WILSON RATIO OF A FULLY SCREENED MULTICHANNEL IMPURITY

Let an impurity spin S couple antiferromagnetically to k = 2S identical channels of spin-1/2 electrons. The goal is the Wilson ratio

R = (δχ/χ) / (δC/C), for temperature T → 0 and field h → 0.

Here δχ and δC are the impurity parts of the spin susceptibility and heat capacity, and χ and C are those of the electrons in the k channels. The result will be R = 2(k+2)/3 = 4(S+1)/3.

PREMISES AND CONVENTIONS

Units have ħ = k_B = 1 until the numerical illustration. The field h is an energy. It enters as −h Sᶻ, with Sᶻ the total spin of electrons and impurity, which share one g-factor.

1. Each channel has linear dispersion with velocity v. Unfolding the half-line of incoming and outgoing waves gives 2k complex chiral fermion fields on a line of length L → ∞.

2. Charge and orbital fluctuations of the impurity are frozen. The coupling is S·J(0), where Jᵃ(x) is the electron spin density summed over channels.

3. The low-energy fixed point is a screened singlet with phase shift π/2 in every channel. The fields then obey ψ(0+) = −ψ(0−). Redefining ψ → −ψ for x > 0 removes this sign and leaves J, which is bilinear in ψ, unchanged. The fixed point is therefore translation invariant in the unfolded description.

4. J commutes with the charge and channel currents, so the impurity acts in the spin sector. Its corrections to the fixed point are local spin-rotation singlets built from J at x = 0.

STEP 1. FIND THE LEADING CORRECTION

Pause and predict: which singlet has the lowest scaling dimension, apart from a constant?

At dimension 1 there is Jᵃ, a vector. At dimension 2 there are ∂Jᵃ, again a vector, and the products JᵃJᵇ. The antisymmetric part of the product reduces to ∂Jᶜ, and the symmetric part contains one singlet, J·J. Hence J·J(0) is the leading correction.

At first order, an operator of dimension Δ changes the free energy by a term of degree Δ in T and h together. Degree 2 gives δC ∝ T and a finite δχ. Higher degrees drop out of R as T, h → 0. A second-order term in J·J has degree 3, once cutoff-dependent terms of degree 2 are absorbed into the coupling.

STEP 2. RECOGNISE J·J AS AN ENERGY DENSITY

Expand the current in modes, Jᵃ(x) = (1/L) Σₙ Jᵃₙ exp(2πinx/L). They obey

[Jᵃₘ, Jᵇₙ] = iεᵃᵇᶜ Jᶜₘ₊ₙ + (k/2) m δᵃᵇ δₘ₊ₙ,₀.

The last coefficient follows from Jᶻ. Each chiral fermion density contributes m, weighted by the squared spin 1/4, and 2k fermions give 2k·(1/4)m = km/2.

Let Lₙ be the modes of the energy density in units of 2πv/L². A density of dimension 1 obeys [Lₘ, Jᵃₙ] = −n Jᵃₘ₊ₙ. Try a spin-sector energy built from normal-ordered currents:

Lₙ = N Σₘ :Jᵃₘ Jᵃₙ₋ₘ: (summed over a).

Modes with n ≥ 0 annihilate the vacuum |0⟩, so L₋₂|0⟩ = N Jᵃ₋₁Jᵃ₋₁|0⟩.

Pause and predict: will N be 1/k, as for a single commuting current, or will the rotation algebra change it?

Apply Jᵇ₁. The central terms give k Jᵇ₋₁|0⟩. The rotation term gives

iεᵇᵃᶜ Jᶜ₀ Jᵃ₋₁|0⟩ = iεᵇᵃᶜ iεᶜᵃᵈ Jᵈ₋₁|0⟩ = 2Jᵇ₋₁|0⟩.

Thus Jᵇ₁L₋₂|0⟩ = N(k+2)Jᵇ₋₁|0⟩. The required commutator gives Jᵇ₋₁|0⟩, so N = 1/(k+2). This is the Sugawara construction, and in position space it reads

ε_s(x) = [2πv/(k+2)] :J·J:(x).

The full electron energy density has the same commutators with J. The difference between the two therefore commutes with J and describes the charge and channel sectors.

STEP 3. COUNT THE SPIN SECTOR'S SHARE

The central charge c is fixed by ⟨0|L₂L₋₂|0⟩ = c/2. Using [L₂, Jᵃ₋₁] = Jᵃ₁,

c_s/2 = [1/(k+2)] ⟨0|Jᵃ₁Jᵃ₋₁|0⟩ = [1/(k+2)]·3·(k/2).

So c_s = 3k/(k+2). The full electron system has c = 2k, since each complex chiral fermion contributes 1.

STEP 4. FREE ENERGY OF THE SPIN SECTOR

For one chiral fermion species with energy shift −μ, particles and holes give the free energy per length

f₁ = −[T/(2πv)] ∫₀^∞ dE {ln[1 + e^(−(E−μ)/T)] + ln[1 + e^(−(E+μ)/T)]}.

At μ = 0 the integral is π²T/6. Its μ-derivative is ln(1 + e^(μ/T)) − ln(1 + e^(−μ/T)) = μ/T. Hence

f₁ = −πT²/(12v) − μ²/(4πv).

With μ = ±h/2 and 2k species, the total is

f = −2kπT²/(12v) − kh²/(8πv).

The field couples to J alone, so the whole h-dependent term belongs to the spin sector. The thermal term of a chiral conformal sector is −πcT²/(12v), by the Cardy–Affleck theorem. Therefore

f_s = −πc_sT²/(12v) − kh²/(8πv).

STEP 5. ADD THE IMPURITY

Since J·J is proportional to ε_s, write the leading correction as

δH = −ℓ ε_s(0),

where ℓ is a length set by the Kondo scale.

Pause and predict: what does this point perturbation do to the free energy?

First-order perturbation theory gives δF = −ℓ⟨ε_s⟩. The operator ε_s excludes the Zeeman energy, so thermodynamics gives

⟨ε_s⟩ = f_s − T ∂f_s/∂T − h ∂f_s/∂h.

Because f_s is homogeneous of degree 2 in T and h, the last two terms sum to −2f_s, and ⟨ε_s⟩ = −f_s. Hence

δF = ℓ f_s.

The impurity acts as an extra length ℓ of spin sector, with no extra charge or channel sector.

STEP 6. FORM THE RATIO

Differentiate twice:

δχ = −∂²δF/∂h² = ℓk/(4πv)
δC = −T ∂²δF/∂T² = ℓπc_sT/(6v)

The electrons on length L have

χ = Lk/(4πv)
C = Lπ(2k)T/(6v)

So δχ/χ = ℓ/L, while δC/C = (ℓ/L)·c_s/(2k). The length ℓ cancels:

R = 2k/c_s = 2(k+2)/3 = 4(S+1)/3.

For k = 1 this gives R = 2. The enhancement grows with k because the spin sector's share of the heat capacity, 3/[2(k+2)], shrinks.

The central charge of the spin sector rises ever more slowly with k, while that of all the electrons keeps growing in proportion to k. The plot shows both, c_s and 2k, for k from 1 to 5, with markers at the integer values that a real impurity can have. On the logarithmic axis the vertical gap between the curves measures their ratio R, and it widens from R = 2 at k = 1 to R = 14/3 at k = 5.

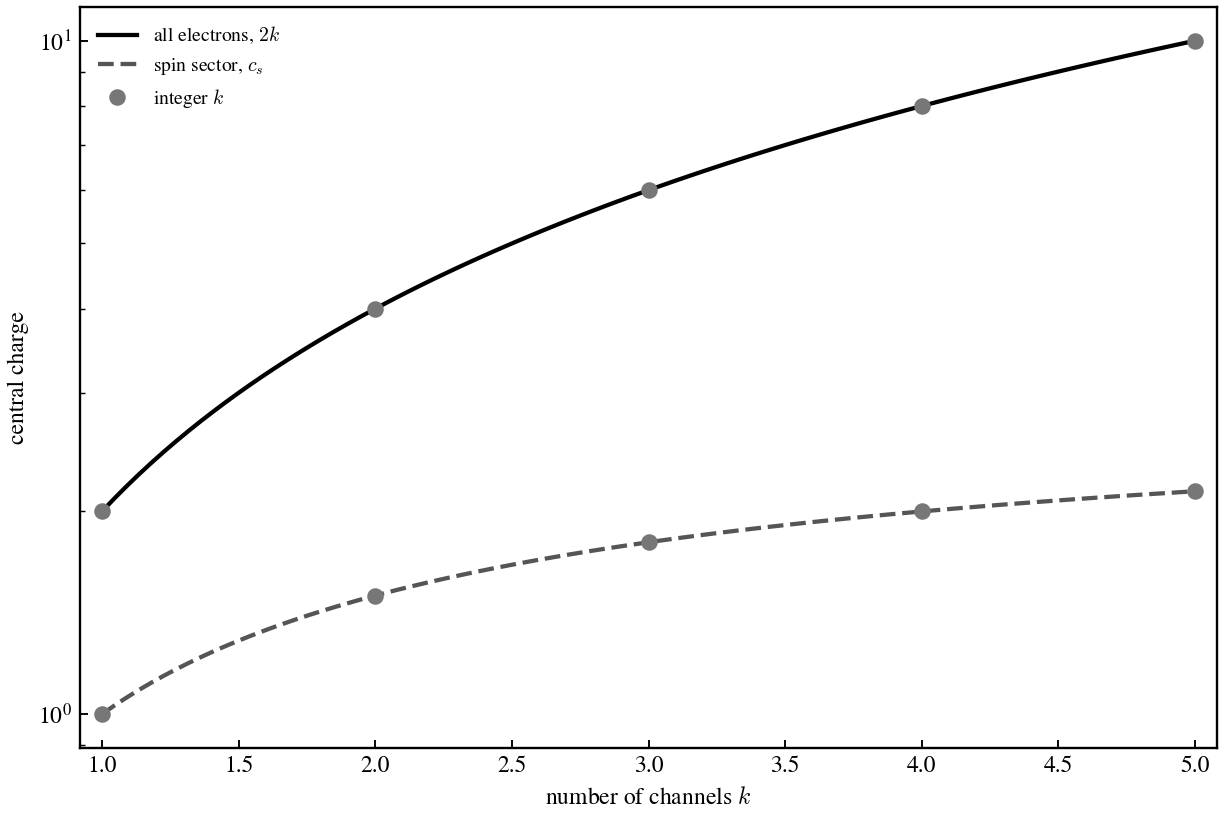

STEP 7. CHECK k = 2 BY ANOTHER ROUTE

Pause and predict: can three real (Majorana) fermions, rotating as a vector, represent the spin sector?

Two of them form a complex fermion of spin 1, whose density has commutator m. This equals km/2 for k = 2. Three real fermions have c = 3/2, equal to c_s. The difference between their energy density and the Sugawara one has c = 0, so it creates a zero-norm state from the vacuum and vanishes. Their free energy follows from the Step 4 integral with μ = h, plus half of its μ = 0 value:

f_s = −πT²/(8v) − h²/(4πv).

This agrees with Step 4 at k = 2.

NUMERICAL ILLUSTRATION: A TWO-ORBITAL HUND IMPURITY

Take a model impurity with one electron in each of two orbitals, aligned by Hund coupling to S = 1. Each orbital couples equally to its own channel, so k = 2. Restore ħ and k_B, and define T₀ = ħv/(k_Bℓ). Let T₀ have the assumed value 10 K, and set T = 0.1 K, which is below T₀/50.

With c_s = 3/2, the impurity heat capacity is

δC/k_B = πc_sT/(6T₀) = 0.00785.

The impurity susceptibility, with h as an energy, is

δχ = k/(4πk_BT₀) = 0.185 per meV.

From Step 6 the electrons have k_B²Tχ/C = 3/(4π²), so

R = (4π²/3) k_B²T δχ/δC = 2.667.

This is 8/3. The assumed T₀ sets δC and δχ separately and cancels from R.